\section*{Symmetrised Rayleigh--Schr\"odinger energies and triplet H$_2$}

\subsection*{1. Premises and conventions}

Hartree atomic units are used. The nuclei $a$ and $b$ are fixed at distance $R\ge 1$, with $b$ displaced from $a$ along $+z$. Electrons are numbered 1 and 2, and $r_{1a}$ is the distance of electron 1 from nucleus $a$. The Hamiltonian is split as $H=H_0+V$ with
\begin{equation}
H_0=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac1{r_{1a}}-\frac1{r_{2b}},\qquad
V=\frac1R-\frac1{r_{1b}}-\frac1{r_{2a}}+\frac1{r_{12}} .
\end{equation}
The unperturbed state is $\Phi_0=a(1)b(2)$, where $a$ and $b$ are normalised $1s$ functions, $a=e^{-r_a}/\sqrt\pi$. It satisfies $H_0\Phi_0=E_0\Phi_0$, and $E_0$ is an isolated, nondegenerate eigenvalue of $H_0$.

Let $P$ exchange the coordinates of the two electrons. A triplet has a symmetric spin function, hence an antisymmetric spatial function, so its projector is
\begin{equation}
\mathcal A=\tfrac12(1-P),\qquad \mathcal A^2=\mathcal A=\mathcal A^\dagger,\qquad [\mathcal A,H]=0 .
\end{equation}
Neither $H_0$ nor $V$ commutes with $\mathcal A$, because each assigns the electrons to particular nuclei.

\subsection*{2. The energy identity}

Let $H\Psi=E\Psi$ and $\langle\Phi_0|\mathcal A\Psi\rangle\neq0$. Write $V=H-H_0$, let $H$ pass through $\mathcal A$, and let the Hermitian operator $H_0$ act to the left:
\begin{equation}
\langle\Phi_0|V\mathcal A\Psi\rangle
=\langle\Phi_0|\mathcal A H\Psi\rangle-\langle H_0\Phi_0|\mathcal A\Psi\rangle
=(E-E_0)\langle\Phi_0|\mathcal A\Psi\rangle .
\end{equation}
Division gives
\begin{equation}
E_{\rm int}=E-E_0=\frac{\langle\Phi_0|V\mathcal A\Psi\rangle}{\langle\Phi_0|\mathcal A\Psi\rangle}.
\end{equation}
The premises are the commutation of $\mathcal A$ with $H$, the two eigenvalue equations and the nonzero overlap.

\subsection*{3. Polarisation functions}

Consider $(H_0+\lambda V)\Phi(\lambda)=E(\lambda)\Phi(\lambda)$ with $\Phi(0)=\Phi_0$ and $\langle\Phi_0|\Phi(\lambda)\rangle=1$. Since $E_0$ is isolated and nondegenerate and $V$ is bounded relative to $H_0$, the Kato--Rellich theorem gives convergent expansions near $\lambda=0$:
\begin{equation}
\Phi(\lambda)=\sum_{n\ge0}\lambda^n\Phi^{(n)},\qquad
E(\lambda)=E_0+\sum_{n\ge1}\lambda^nE_{\rm pol}^{(n)},
\end{equation}
with $\Phi^{(0)}=\Phi_0$ and $\langle\Phi_0|\Phi^{(n)}\rangle=0$ for $n\ge1$. The terms of order $\lambda^n$ in the eigenvalue equation are
\begin{equation}
(H_0-E_0)\Phi^{(n)}=-V\Phi^{(n-1)}+\sum_{k=1}^{n}E_{\rm pol}^{(k)}\Phi^{(n-k)} .
\end{equation}
Projection on $\Phi_0$ removes the left side and every term of the sum except $k=n$, so $E_{\rm pol}^{(n)}=\langle\Phi_0|V\Phi^{(n-1)}\rangle$.

\subsection*{4. The order-by-order formula}

Symmetrised Rayleigh--Schr\"odinger (SRS) energies are defined as the Taylor coefficients of
\begin{equation}
\mathcal E(\lambda)=\frac{\lambda\langle\Phi_0|V\mathcal A\Phi(\lambda)\rangle}{\langle\Phi_0|\mathcal A\Phi(\lambda)\rangle}
=\sum_{n\ge1}\lambda^nE^{(n)} .
\end{equation}
The denominator at $\lambda=0$ is $\langle\Phi_0|\mathcal A\Phi_0\rangle=\frac12(1-S^2)$ with $S=\langle a|b\rangle$. It is positive because $0<S<1$, so $\mathcal E$ is analytic near zero. Multiplying by the denominator and inserting the expansions gives
\begin{equation}
\sum_{k\ge1}\sum_{m\ge0}\lambda^{k+m}E^{(k)}\langle\Phi_0|\mathcal A\Phi^{(m)}\rangle
=\sum_{m\ge0}\lambda^{m+1}\langle\Phi_0|V\mathcal A\Phi^{(m)}\rangle .
\end{equation}
The coefficient of $\lambda^n$ has $m=n-k$ on the left and $m=n-1$ on the right. Separating the term $k=n$ yields
\begin{equation}
\boxed{E^{(n)}=N\Big[\langle\Phi_0|V\mathcal A\Phi^{(n-1)}\rangle
-\sum_{k=1}^{n-1}E^{(k)}\langle\Phi_0|\mathcal A\Phi^{(n-k)}\rangle\Big],\quad
N=\frac1{\langle\Phi_0|\mathcal A\Phi_0\rangle}}
\end{equation}

\subsection*{5. What the triplet series sums to}

For $\lambda\neq1$ the operator $H_0+\lambda V$ does not commute with $\mathcal A$, so $\mathcal E(\lambda)$ need not be an interaction energy there. The point $\lambda=1$ needs care as well.

Assume that the lowest eigenvalue of $H_0+\lambda V$ stays below the continuum for $0\le\lambda\le1$. The lowest eigenfunction of such a Schr\"odinger operator is nondegenerate and can be chosen positive. The family $\Phi(\lambda)$ therefore continues to a positive eigenfunction $\Phi_g$ of $H$, with energy $E_g$. As $P$ commutes with $H$, $P\Phi_g=\pm\Phi_g$, and positivity selects the plus sign. Hence $\mathcal A\Phi_g=0$: numerator and denominator of $\mathcal E$ both vanish at $\lambda=1$, and the identity of Section 2 cannot be applied to $\Phi_g$.

The limit follows from the derivative. Differentiating the eigenvalue equation at $\lambda=1$ and projecting on a normalised triplet eigenfunction $\Psi_t$ of energy $E_t$ gives
\begin{equation}
\langle\Psi_t|\Phi'(1)\rangle=\frac{\langle\Psi_t|V\Phi_g\rangle}{E_g-E_t},
\end{equation}
because $\langle\Psi_t|\Phi_g\rangle=0$. Section 2 applied to $\Psi_t$ gives $\langle\Phi_0|V\Psi_t\rangle=(E_t-E_0)\langle\Phi_0|\Psi_t\rangle$. With sums that include the continuum as integrals, l'H\^opital's rule leads to
\begin{equation}
\lim_{\lambda\to1}\mathcal E(\lambda)=\frac{\sum_t w_t(E_t-E_0)}{\sum_t w_t},\qquad
w_t=\frac{\langle\Phi_0|\Psi_t\rangle\langle\Psi_t|V\Phi_g\rangle}{E_g-E_t},
\end{equation}
if $\sum_tw_t\neq0$. If the denominator of $\mathcal E$ has no zero on $0\le\lambda<1$ and the SRS series converges at $\lambda=1$, Abel's theorem makes this limit its sum. The sum is thus a weighted mean of triplet interaction energies. It equals that of the lowest triplet when the weights of the other triplets vanish.

\subsection*{6. Exchange energies and the multipole expansion}

Define $p_m=\langle\Phi_0|P\Phi^{(m)}\rangle$ and $v_m=\langle\Phi_0|VP\Phi^{(m)}\rangle$, so that $p_0=S^2$. Insert $\mathcal A=\frac12(1-P)$ into the boxed formula. The factors $\frac12$ cancel, and $\langle\Phi_0|\Phi^{(m)}\rangle=0$ for $m\ge1$:
\begin{equation}
E^{(n)}=\frac{E_{\rm pol}^{(n)}-v_{n-1}+\sum_{k=1}^{n-1}E^{(k)}p_{n-k}}{1-p_0}.
\end{equation}
Subtracting $E_{\rm pol}^{(n)}$ gives
\begin{equation}
E_{\rm exch}^{(n)}=E^{(n)}-E_{\rm pol}^{(n)}
=\frac{p_0E_{\rm pol}^{(n)}-v_{n-1}+\sum_{k=1}^{n-1}E^{(k)}p_{n-k}}{1-p_0}.
\end{equation}
Every term contains some $p_m$ or $v_m$. It remains to bound these.

\textbf{Localisation.} Let $\rho=r_{1a}+r_{2b}$ and $\beta>0$. Conjugation of $H_0$ gives
\begin{equation}
e^{\beta\rho}H_0e^{-\beta\rho}=H_0+\beta\nabla\rho\cdot\nabla+\tfrac12\beta\nabla^2\rho-\tfrac12\beta^2|\nabla\rho|^2 ,
\end{equation}
with $|\nabla\rho|^2=2$ and $\nabla^2\rho=2/r_{1a}+2/r_{2b}$. The added terms are bounded relative to $H_0$, with bounds that tend to zero with $\beta$. For small $\beta$ the conjugated resolvent is therefore bounded on a small circle $\Gamma$ about $E_0$, and so is the conjugated reduced resolvent, since
\begin{equation}
\hat R=\frac1{2\pi i}\oint_\Gamma\frac{(H_0-z)^{-1}}{z-E_0}\,dz .
\end{equation}
The bounds do not depend on $R$, because changing $R$ merely translates the coordinates of electron 2 in $H_0$. The functions obey
\begin{equation}
\Phi^{(n)}=-\hat R\Big[V\Phi^{(n-1)}-\sum_{k=1}^{n-1}E_{\rm pol}^{(k)}\Phi^{(n-k)}\Big].
\end{equation}
Hardy's inequality $\|u/r\|\le2\|\nabla u\|$ bounds $V$ on functions with square-integrable gradients, uniformly in $R\ge1$. Starting from $e^{\beta\rho}\Phi_0$ with $\beta<1$, induction shows that $\|e^{\beta\rho}\Phi^{(n)}\|$ is bounded uniformly in $R$ for every $n$.

\textbf{Decay.} Exchange turns $\rho$ into $\rho'=r_{2a}+r_{1b}$. The triangle inequality for each electron gives $\rho+\rho'\ge2R$. With $W=1$ or $W=V$, the Cauchy--Schwarz inequality yields
\begin{equation}
|\langle\Phi_0|WP\Phi^{(m)}\rangle|\le e^{-2\beta R}\,\|We^{\beta\rho}\Phi_0\|\,\|e^{\beta\rho}\Phi^{(m)}\| .
\end{equation}
Thus $p_m$ and $v_m$ are $O(e^{-2\beta R})$. By induction on $n$ the energies $E^{(k)}$ stay bounded, so $E_{\rm exch}^{(n)}=O(e^{-2\beta R})$ for each fixed $n$. Since $R^je^{-2\beta R}\to0$ for every $j$, $E^{(n)}$ and $E_{\rm pol}^{(n)}$ have the same asymptotic expansion in powers of $1/R$.

\subsection*{7. Illustration: triplet H$_2$ at $R=$ 7.85 bohr}

\textbf{First order.} Use $\xi=(r_a+r_b)/R$, $\eta=(r_a-r_b)/R$ and the volume element $(R/2)^3(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi$. As $ab=e^{-R\xi}/\pi$, elementary integration gives
\begin{equation}
S=e^{-R}\Big(1+R+\frac{R^2}3\Big),\qquad
L=\Big\langle a\Big|\frac1{r_b}\Big|b\Big\rangle=e^{-R}(1+R).
\end{equation}
A neutral atom $b$ has the potential $e^{-2r_b}(1+1/r_b)$. Its interaction with the nucleus and electron of atom $a$ is
\begin{equation}
E_{\rm pol}^{(1)}=e^{-2R}\Big(\frac1R+\frac58-\frac{3R}4-\frac{R^2}6\Big).
\end{equation}
The exchange integral is $v_0=S^2/R-2SL+K$, where $K$ is the Coulomb self-repulsion integral $\iint f_1f_2/r_{12}$ of $f=ab$. Then $E^{(1)}=(E_{\rm pol}^{(1)}-v_0)/(1-S^2)$.

\textbf{Model for the first-order function.} Assume $\Phi^{(1)}=c\,w\,\Phi_0$ with $w=x_1x_2+y_1y_2-2z_{1a}z_{2b}$, and fix $c$ with the leading dipole term $w/R^3$ of $V$. In $\Phi_0$ one has $\langle x^2\rangle=1$ for each Cartesian component, so $\langle w^2\rangle=6$ and $\frac12\langle|\nabla w|^2\rangle=6$. The Hylleraas functional is
\begin{equation}
6c^2+\frac{12c}{R^3},\quad\hbox{with its minimum at}\quad c=-\frac1{R^3},\qquad E_{\rm pol}^{(2)}=-\frac6{R^6}.
\end{equation}
The direct integral is thus taken with the dipole term; the exchange integrals below use the full $V$.

\textbf{Second-order exchange.} Measure $\zeta$ from the bond midpoint. In $P\Phi^{(1)}$ the factor $-2z_{2a}z_{1b}$ equals $-2\zeta_1\zeta_2+R(\zeta_2-\zeta_1)+R^2/2$. With $\langle a|z_b/r_b|b\rangle=-RL/3$ and the symmetry between the electrons,
\begin{equation}
p_1=-\frac{S^2}{2R},\qquad
v_1=-\frac1{R^3}\Big[\frac{RS^2}2-\frac{2R^2SL}3+2X-2Z+\frac{R^2K}2\Big].
\end{equation}
Here $X$ and $Z$ are the self-repulsion integrals of $xf$ and $\zeta f$. Neumann's expansion of $1/r_{12}$ reduces all three to finite sums. Let $d\mu=e^{-R(\xi_1+\xi_2)}d\xi_1d\xi_2$ on $\xi_1,\xi_2\ge1$, and let $\xi_<,\xi_>$ be the smaller and larger variable:
\begin{align}
K&=4\Big(\frac R2\Big)^5\sum_{l=0,2}(2l+1)\int g_l(\xi_1)g_l(\xi_2)P_l(\xi_<)Q_l(\xi_>)\,d\mu,\\
Z&=4\Big(\frac R2\Big)^7\sum_{l=1,3}(2l+1)\int g_l(\xi_1)g_l(\xi_2)P_l(\xi_<)Q_l(\xi_>)\,d\mu,\\
X&=-2\Big(\frac R2\Big)^7\sum_{l=1,3}\frac{2l+1}{l^2(l+1)^2}\int h_l(\xi_1)h_l(\xi_2)P_l'(\xi_<)Q_l'(\xi_>)\,d\mu .
\end{align}
$P_l$ and $Q_l$ are Legendre functions of the first and second kind. The $\eta$ integrations give $g_0=2\xi^2-\frac23$, $g_1=\frac23\xi^3-\frac25\xi$, $g_2=-\frac4{15}$, $g_3=-\frac4{35}\xi$, $h_1=(\xi^2-1)(\frac43\xi^2-\frac4{15})$ and $h_3=-\frac{16}{35}(\xi^2-1)$.

\textbf{Values.} The squared overlap is $S^2=$ 1.31 × 10⁻⁴. The energies are:

\begin{center}
\begin{tabular}{ll}
Quantity & Value in meV\\ \hline
$E^{(1)}$ & 0.486\\
$E_{\rm pol}^{(2)}$ & −0.698\\
$E_{\rm exch}^{(2)}$ & 0.00530\\
$E^{(2)}=(E_{\rm pol}^{(2)}-v_1+E^{(1)}p_1)/(1-p_0)$ & −0.692\\
$E^{(1)}+E^{(2)}$ & −0.206
\end{tabular}
\end{center}

The first-order energy is repulsive. The second-order energy outweighs it, so the model gives an attractive interaction of −0.206 meV at this distance. The second-order exchange energy is smaller in magnitude than the polarisation energy of the same order. The second-order values and the total belong to the assumed dipole function.

The plot below shows $E^{(1)}$, the model's $E_{\rm pol}^{(2)}$ and their sum against $R$; the second-order exchange energy is left out. The first-order repulsion falls off faster than the second-order attraction, so the sum changes from repulsive to attractive as $R$ grows. It has a shallow minimum at a distance somewhat larger than the 7.85 bohr of the table.

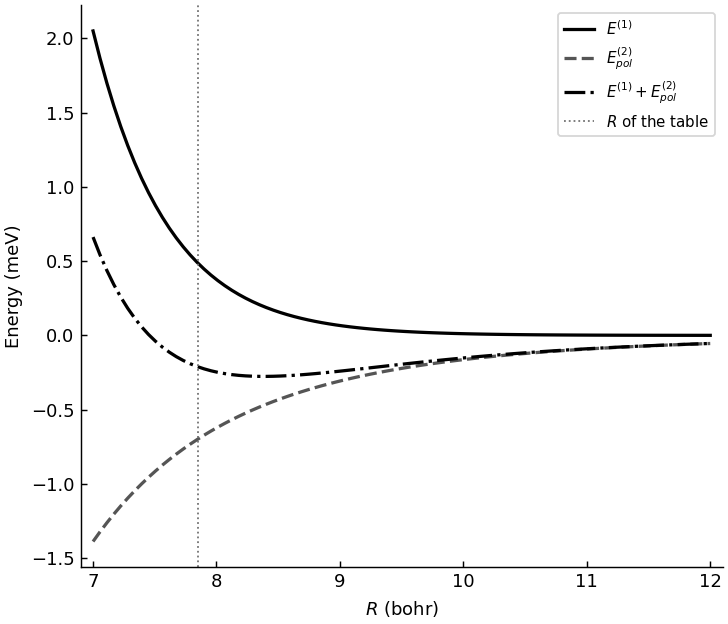

